# The Landau–Khalatnikov–Fradkin transformation of the electron propagator

## Conventions

The electron propagator $S(x)=\langle\psi(x)\bar\psi(0)\rangle$ is the correlation function of the electron field between two points. We work in $d$ Euclidean dimensions with $\hbar=c=1$ and Heaviside–Lorentz charge, so that $e^2=4\pi\alpha$ in $d=4$. The Dirac matrices obey $\{\gamma_\mu,\gamma_\nu\}=2\delta_{\mu\nu}$, and $\gamma_E$ is Euler's constant. The Lagrangian is

$$\mathcal L=\bar\psi\,[\gamma\cdot(\partial+ieA)+m]\,\psi+\tfrac14F_{\mu\nu}F_{\mu\nu}+\frac{(\partial\cdot A)^2}{2\xi}.$$

The gauge parameter $\xi\ge0$ sets the longitudinal part of the free photon propagator,

$$D_{\mu\nu}(k)=\frac1{k^2}\left(\delta_{\mu\nu}-\frac{k_\mu k_\nu}{k^2}\right)+\xi\,\frac{k_\mu k_\nu}{k^4}.$$

The limit $\xi\to0$ is Landau gauge, and $\xi=1$ is Feynman gauge. With $S(p)=\int d^dx\,\exp(-ip\cdot x)\,S(x)$, the free electron propagator is $S_f(p)=(i\gamma\cdot p+m)^{-1}$. The regularisation is assumed to preserve gauge invariance. In Problems 1 to 4, $e$ and $\xi$ are the bare parameters of $\mathcal L$.

## Problem 1. Separate the gauge dependence

Show that

$$S(x;\xi)=S(x;0)\exp[-W(x)],\qquad W(x)=\Delta(0)-\Delta(x),\tag{1}$$

where

$$\Delta(x)=e^2\xi\int\frac{d^dk}{(2\pi)^d}\,\frac{\exp(-ik\cdot x)}{k^4}.$$

**Solution.** Integrating out the electron field turns $S$ into an average of $G(x,0;A)$, the Green function of the Dirac operator in a fixed potential $A$. The weight is the determinant of that operator times the exponential of minus the photon action.

Split the potential as $A=A^T+\partial\chi$, with $\partial\cdot A^T=0$. The Maxwell term and the determinant are gauge invariant, so they do not contain $\chi$. The last term of $\mathcal L$ becomes $(\partial^2\chi)^2/2\xi$ and does not contain $A^T$. Hence $\chi$ is a Gaussian random field, independent of $A^T$, with covariance $\xi/k^4$ in momentum space. Equivalently, $e^2\langle\chi(x)\chi(0)\rangle=\Delta(x)$.

The identity $(\partial+ie\,\partial\chi)[\exp(-ie\chi)\psi]=\exp(-ie\chi)\,\partial\psi$ shows that $\chi$ enters the Green function as a phase:

$$G(x,0;A)=\exp(-i\varphi)\,G(x,0;A^T),\qquad\varphi=e[\chi(x)-\chi(0)].$$

The two factors average separately. The second gives $S(x;0)$, because $\chi$ vanishes in Landau gauge. The phase is Gaussian with zero mean and variance $2[\Delta(0)-\Delta(x)]$, so

$$\langle\exp(-i\varphi)\rangle=\exp\left(-\tfrac12\langle\varphi^2\rangle\right)=\exp(-W).$$

This proves (1), the Landau–Khalatnikov–Fradkin transformation, for any mass and to all orders in $e$.

## Problem 2. Evaluate the exponent

Find $W$ (a) for $2<d<4$, in particular $d=3$, and (b) for $d=4$ with an ultraviolet cutoff.

**Solution.** (a) The integrand of $W$ is $(1-\cos k\cdot x)/k^4$. Its integral converges at small $k$ for $d>2$ and at large $k$ for $d<4$. Insert $1/k^4=\int_0^\infty s\exp(-sk^2)\,ds$ and do the Gaussian integral over $k$:

$$W=e^2\xi\int_0^\infty\frac{s\,ds}{(4\pi s)^{d/2}}\left[1-\exp\left(-\frac{x^2}{4s}\right)\right].\tag{2}$$

Substitute $t=x^2/4s$. An integration by parts gives $\int_0^\infty t^{d/2-3}[1-\exp(-t)]\,dt=-\Gamma(d/2-2)$, and therefore

$$W=-\frac{e^2\xi\,\Gamma(d/2-2)}{16\,\pi^{d/2}}\,|x|^{4-d}.\tag{3}$$

For $d=3$, $\Gamma(-1/2)=-2\sqrt\pi$ yields

$$W=\frac{e^2\xi\,|x|}{8\pi}.$$

In three dimensions a change of gauge thus multiplies the propagator by an exponential with decay length $8\pi/(e^2\xi)$.

(b) Start the integral (2) at $s_0>0$. This multiplies the covariance of $\chi$ by $(1+s_0k^2)\exp(-s_0k^2)$, which suppresses large momenta. Define

$$\nu=\frac{e^2\xi}{16\pi^2}=\frac{\alpha\xi}{4\pi},\qquad u=\frac{x^2}{4s_0},\qquad\Lambda^2=\frac{\exp\gamma_E}{4s_0}.$$

The same substitution gives

$$W=\nu\int_0^u\frac{1-\exp(-t)}{t}\,dt=\nu\left[\ln(x^2\Lambda^2)+E_1(u)\right].$$

The exponential integral $E_1(u)=\int_u^\infty \exp(-t)\,dt/t$ is smaller than $\exp(-u)/u$, so it vanishes as $\Lambda\to\infty$ at fixed $x\ne0$. In that limit

$$W=\frac{\alpha\xi}{4\pi}\ln(x^2\Lambda^2),\qquad S(x;\xi)=S(x;0)\,(x^2\Lambda^2)^{-\nu}.\tag{4}$$

## Problem 3. Go to momentum space

Take $d=4$, $m=0$ and $0\le\nu<1$. Use the free propagator $S_f(x)=\gamma\cdot x/(2\pi^2x^4)$ as the Landau-gauge input in (4), and find the factor $H$ in $S(p;\xi)=H(p)S_f(p)$.

**Solution.** Write the transformed propagator as a derivative:

$$S(x;\xi)=-\frac{\Lambda^{-2\nu}}{4\pi^2(1+\nu)}\,\gamma\cdot\partial\,(x^2)^{-1-\nu}.$$

The representation $(x^2)^{-b}=\int_0^\infty t^{b-1}\exp(-tx^2)\,dt/\Gamma(b)$ makes the Fourier integral Gaussian. For $0<b<2$ it gives

$$\int d^4x\,\frac{\exp(-ip\cdot x)}{(x^2)^b}=\pi^2\,\frac{\Gamma(2-b)}{\Gamma(b)}\left(\frac{p^2}{4}\right)^{b-2}.$$

Set $b=1+\nu$, replace $\partial$ by $ip$, and factor out $S_f(p)=-i\gamma\cdot p/p^2$:

$$H(p)=\frac{\Gamma(1-\nu)}{4^\nu\,\Gamma(2+\nu)}\left(\frac{p^2}{\Lambda^2}\right)^{\nu}.\tag{5}$$

At $\nu=0$ this gives $H=1$, confirming the form of $S_f(x)$. For $\nu>0$ the propagator acquires the power $(p^2/\Lambda^2)^{\alpha\xi/4\pi}$ and a prefactor independent of $p$. To first order, $H=1+\nu\ln(p^2/\Lambda^2)$ plus a constant of order $\nu$.

## Problem 4. Compare with the one-loop diagram

For $m=0$, show that the one-loop correction vanishes in Landau gauge, and recover the logarithm of Problem 3.

**Solution.** The term of order $e^2$ in the propagator is

$$-e^2S_f(p)\int\frac{d^dq}{(2\pi)^d}\,\gamma_\mu S_f(q)\gamma_\nu\,D_{\mu\nu}(k)\,S_f(p),\qquad k=p-q.$$

Let $\theta$ be the angle between $p$ and $q$. Taking the Dirac trace gives

$$H-1=\frac{e^2}{p^2}\int\frac{d^dq}{(2\pi)^d}\,\frac{N_T+\xi N_L}{q^2k^2},$$

with transverse and longitudinal numerators

$$N_T=(1-d)\,p\cdot q+\frac{2p^2q^2\sin^2\theta}{k^2},\qquad N_L=(2-d)\,p\cdot q-N_T.$$

The angular measure is $\sin^{d-2}\theta\,d\theta$, and $k^2=p^2+q^2-2|p||q|\cos\theta$. The transverse part is a total derivative:

$$\sin^{d-2}\theta\,\frac{N_T}{k^2}=-|p||q|\,\frac{\partial}{\partial\theta}\,\frac{\sin^{d-1}\theta}{k^2}.$$

Its integral from $0$ to $\pi$ vanishes, so there is no one-loop correction at $\xi=0$.

In $d=4$ and for $|q|>|p|$, the angular mean of $p\cdot q/k^2$ is $p^2/2q^2$. The mean of $N_L/k^2$ is then $-p^2/q^2$. With the radial measure $|q|^3d|q|/8\pi^2$, the range $|p|<|q|<\Lambda$ contributes

$$-\frac{e^2\xi}{8\pi^2}\int_{|p|}^{\Lambda}\frac{d|q|}{|q|}=\nu\ln\frac{p^2}{\Lambda^2}.$$

The range $|q|<|p|$ adds a constant. The logarithm agrees with (5) in sign and coefficient.

## Problem 5. Transform the renormalisation constant

The field renormalisation constant $Z_2$ is defined by $S=Z_2S_R$, where $S_R$ stays finite when the regulator is removed. Continue (3) to $d=4-2\epsilon$ and find the gauge dependence of $Z_2$ in two schemes:

(a) modified minimal subtraction ($\overline{\rm MS}$), where $Z_2$ is $1$ plus pure poles in $\epsilon$ with mass-independent coefficients;

(b) the on-shell scheme for $m>0$.

**Solution.** From here on $e$, $\alpha$ and $\xi$ are renormalised at a momentum scale $\mu$, and bare values carry the index $B$. With the photon renormalisation constant $Z_3$, the Ward identities give

$$e_B^2=\frac{e^2}{Z_3}\left(\frac{\mu^2\exp\gamma_E}{4\pi}\right)^{\epsilon},\qquad\xi_B=Z_3\,\xi.$$

The constant $Z_3$ is fixed by correlations of $A^T$ and so is independent of $\xi$. It cancels in the product $e_B^2\xi_B$, and (3) becomes

$$W=\frac{\nu}{\epsilon}\,\Gamma(1-\epsilon)\left(\frac{\mu^2x^2\exp\gamma_E}{4}\right)^{\epsilon}=\frac\nu\epsilon+\nu\left[\ln\frac{\mu^2x^2}{4}+2\gamma_E\right]+O(\epsilon).\tag{6}$$

(a) By (1), the choice

$$Z_2(\xi)=Z_2(0)\exp\left(-\frac{\alpha\xi}{4\pi\epsilon}\right)\tag{7}$$

gives $S_R(x;\xi)=S_R(x;0)\exp(-W+\nu/\epsilon)$, which is finite by (6). Expanded in $\alpha$, (7) is also $1$ plus pure poles. These two conditions fix $Z_2$ order by order, so (7) is the $\overline{\rm MS}$ constant.

Define the anomalous dimension $\eta=d\ln Z_2/d\ln\mu^2$ at fixed bare parameters. Fixed $e_B^2\xi_B$ means $d\nu/d\ln\mu^2=-\epsilon\nu$, so

$$\eta(\xi)=\eta(0)+\frac{\alpha\xi}{4\pi}.\tag{8}$$

The whole gauge dependence of $\eta$ lies in its one-loop term.

(b) The on-shell constant is defined by $S(x)\to Z_2^{\rm OS}S_f(x)$ as $|x|\to\infty$, with the physical mass in $S_f$. The limit is taken order by order at $\epsilon<0$, and the result is continued in $\epsilon$. For $\epsilon<0$, $W\propto|x|^{2\epsilon}$ tends to zero at large distance. With this regulator, $Z_2^{\rm OS}$ is therefore independent of $\xi$ at every order, including two loops.

## Problem 6. The gauge dependence of $Z_2$ at two loops

(a) With $a=\alpha/4\pi$, find every $\xi$-dependent term of the $\overline{\rm MS}$ constant through order $a^2$.

(b) For $m=0$ and a cutoff, define $Z_2$ by $S(x)=Z_2S_f(x)$ at $|x|=1/\mu$. Use (4) to evaluate $Z_2(\xi)/Z_2(0)$ for $\alpha$ = 0.007297 and $\Lambda/\mu$ = 1000.

**Solution.** (a) By Problem 4 the Landau-gauge constant has no term of order $a$, so $Z_2(0)=1+a^2z+O(a^3)$. Since $da/d\ln\mu^2=-\epsilon a+O(a^2)$, it follows that $\eta(0)=-2\epsilon z\,a^2+O(a^3)$.

The anomalous dimension is finite, because it gives the scale dependence of the finite $S_R$. Hence $z$ is a simple pole, $z=C/\epsilon$. The number $C$ belongs to Landau gauge and is left undetermined by the transformation. Expanding (7) gives

$$\boxed{Z_2(\xi)=1-\frac{a\xi}{\epsilon}+a^2\left(\frac{\xi^2}{2\epsilon^2}+\frac{C}{\epsilon}\right)+O(a^3)}$$

and (8) gives $\eta=a\xi-2Ca^2+O(a^3)$. At two loops the gauge parameter appears in the double pole, with coefficient $\xi^2/2$. There is no term linear in $\xi$ at this order, and the simple pole is the same in all covariant gauges.

(b) Put $L=\ln(\Lambda^2/\mu^2)$, here 13.82. Equation (4) at $|x|=1/\mu$ gives

$$\frac{Z_2(\xi)}{Z_2(0)}=\exp(-\nu L)=1-\nu L+\tfrac12\nu^2L^2-\dots$$

| $\xi$ | One-loop term $-\nu L$ | Two-loop term $\nu^2L^2/2$ | Ratio through two loops | Ratio to all orders |
|---|---|---|---|---|
| 1 | −0.00802 | 3.22 × 10⁻⁵ | 0.992009 | 0.992009 |
| 3 | −0.0241 | 2.90 × 10⁻⁴ | 0.976221 | 0.976219 |
| 10 | −0.0802 | 0.00322 | 0.922991 | 0.922907 |

By Taylor's theorem, for $\nu L>0$ the two-loop ratio exceeds the all-orders ratio by less than $(\nu L)^3/6$. At $\xi$ = 10 the excess is 8.44 × 10⁻⁵, against a bound of 8.61 × 10⁻⁵. In both the $\overline{\rm MS}$ and the cutoff scheme, the two-loop term of $Z_2(\xi)/Z_2(0)$ is half the square of its one-loop term.

The plot below follows the cutoff ratio $Z_2(\xi)/Z_2(0)$ to much larger $\xi$ than the table, at fixed $\alpha$ = 0.007297 and $\Lambda/\mu$ = 1000. The all-orders exponential lies between the one-loop and two-loop results, and both approximate it well while $\nu L\ll1$. At $\nu L=1$, which is $\xi$ = 125, the one-loop result crosses zero and the two-loop result passes through its minimum of $1/2$, whereas the exponential stays positive and keeps falling.

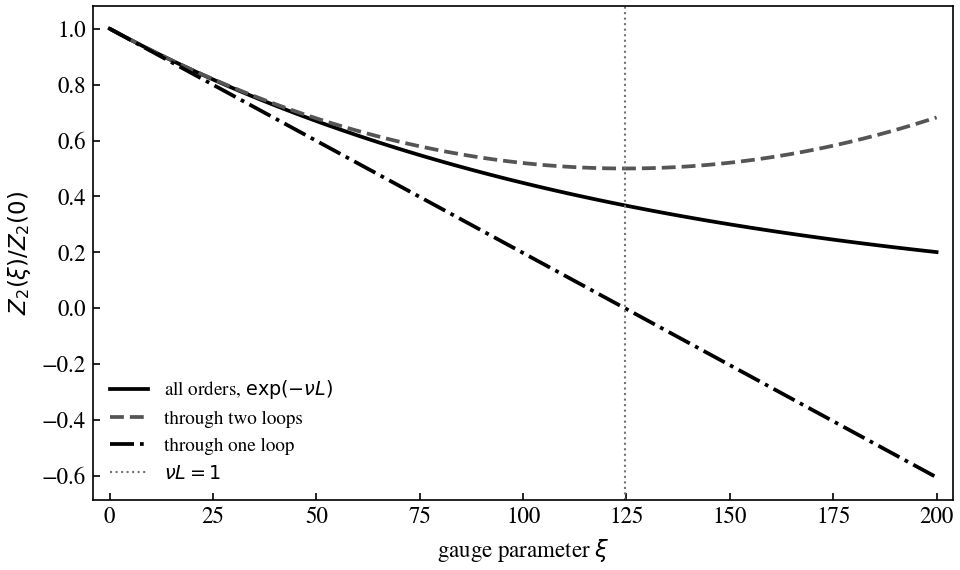

